The activation dipole of a ferroelectric, the dipole gained between the starting well and the saddle, follows from how steeply the logarithm of the reversal rate $k$ rises with field $E$. We compared two estimates of its local value at 1.0 MV/cm, using model rates for a hafnia film at 300 K. With $k_0$, $k_{1/2}$ and $k_1$ the rates at the start, middle and end of a field step $\Delta E$, they are

$$p_2=\frac{k_BT}{\Delta E}\,(\ln k_1-\ln k_0),$$

$$p_3=\frac{k_BT}{\Delta E}\,(-3\ln k_0+4\ln k_{1/2}-\ln k_1).$$

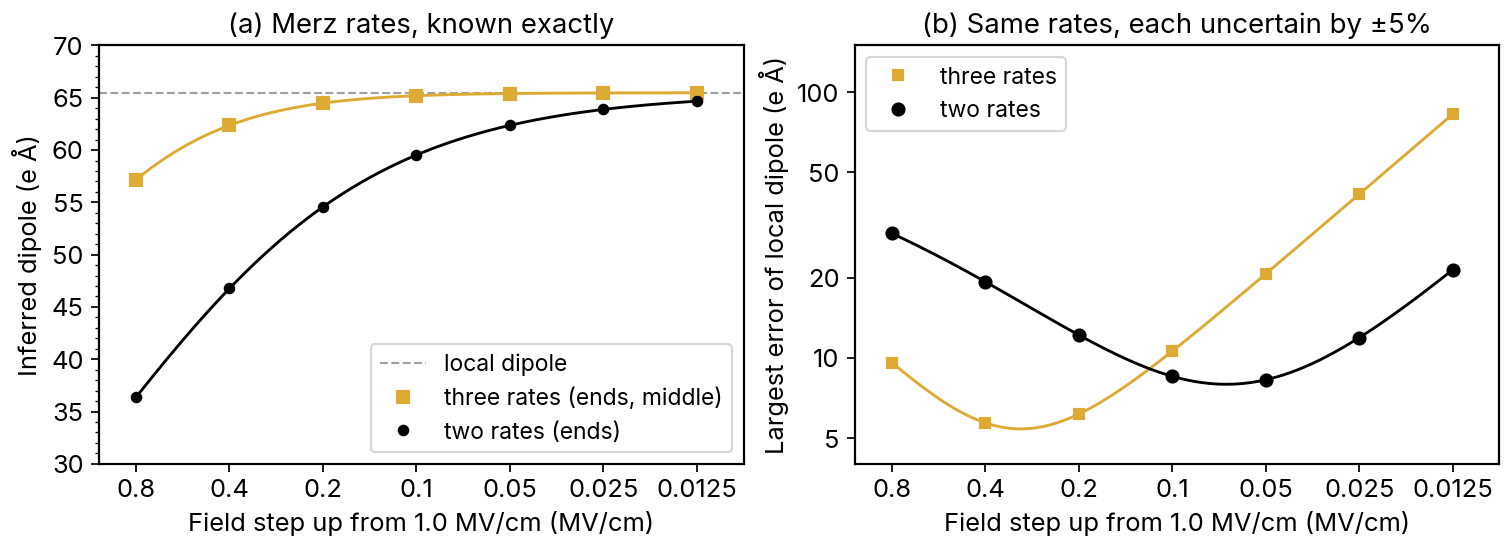

**Figure 1. Activation dipole inferred from two or three reversal rates.** The rates follow the Merz form $k\propto\exp(-E_a/E)$ with a constant prefactor and $E_a=25.3$ MV/cm, which makes them rise tenfold from 1.0 to 1.1 MV/cm. The field step shrinks towards the right. (a) Estimates from exact rates; the dashed line marks the local dipole at 1.0 MV/cm. (b) Largest error when each rate may be off by ±5%: the distance from the dashed line in (a) plus the rate errors, to first order, in their least favourable combination.

With exact rates, the three-rate estimate is the better one at every step drawn (Fig. 1a). The middle rate removes the leading effect of curvature in $\ln k$, so the remaining bias falls roughly as $\Delta E^2$ for short steps, against $\Delta E$ for two rates. The price is noise. The absolute weights of the logarithms sum to 8 instead of 2, and at the right edge of Fig. 1b, where noise dominates, the yellow curve accordingly runs about four times as high as the black one.

The balance between the two is clearest at equal bias. In Fig. 1a, the yellow marker at 0.4 MV/cm and the black marker at 0.05 MV/cm stand at the same height. The three-rate estimate thus tolerates a step eight times as long, which more than repays its fourfold noise weight. Since 1 MV/cm is 0.01 V/Å, the noise terms are

$$\frac{8\times0.05\times0.02585}{0.004}\approx2.6\ \text{e Å}$$

for three rates and

$$\frac{2\times0.05\times0.02585}{0.0005}\approx5.2\ \text{e Å}$$

for two. Adding the shared distance from the dashed line to each gives the heights of the corresponding markers in Fig. 1b.

The choice therefore depends on the accessible field range. If it allows a step of 0.2 MV/cm or more, three rates are preferable, with the smallest error near the bottom of the yellow curve. If it is limited to 0.1 MV/cm or less, two rates serve better at this uncertainty. More precise rates shift the crossing to shorter steps: there the bias difference grows about as $\Delta E$ and the noise difference falls as $1/\Delta E$, so a fourfold smaller uncertainty roughly halves the crossover step.